A contour map also holds derivatives: cut across it and divide the step between lines by their spacing. Here that gives the differential capacitance per area, $C=dQ/dV$, of a metal contact on n-type strontium titanate. The map comes from a depletion model with fully ionized donors and an empirical field-dependent permittivity.

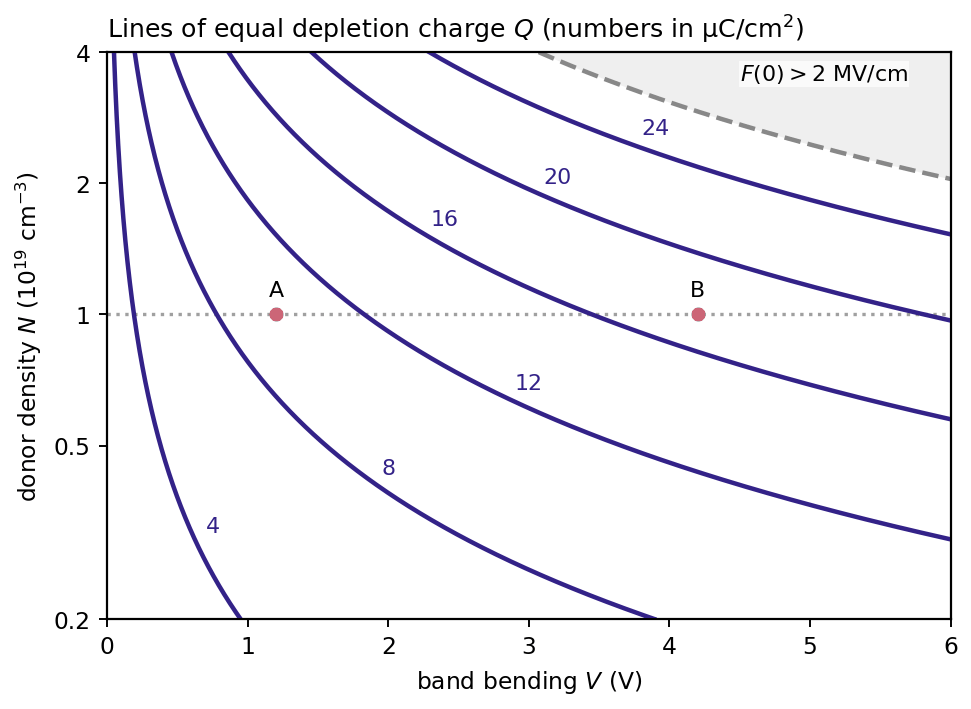

**Choose the cut.** A given crystal has fixed doping, so move horizontally. Along the dotted line, the logarithmic vertical axis plays no part.

**Bracket the point.** Each number sits just above its line. Around A, the 8 and 12 lines cross the dotted line near 0.8 and 1.8 V, so

$$C\approx\frac{(12-8)\ \mathrm{\mu C/cm^2}}{(1.8-0.8)\ \mathrm V}=4\ \mathrm{\mu F/cm^2}.$$

This assumes that the depletion edge follows the ac signal and that traps don't contribute.

**Repeat at B.** Read the two crossings on either side of it and divide again.

**Test the permittivity.** If it were constant, $V\propto Q^2$, and the voltage gap around B would be

$$\frac{20^2-16^2}{12^2-8^2}=1.8$$

times the gap around A. Compare your two gaps. The excess over 1.8 is the mark of a permittivity that falls as the field grows: extra voltage buys even less charge than ordinary widening of the depletion layer would allow.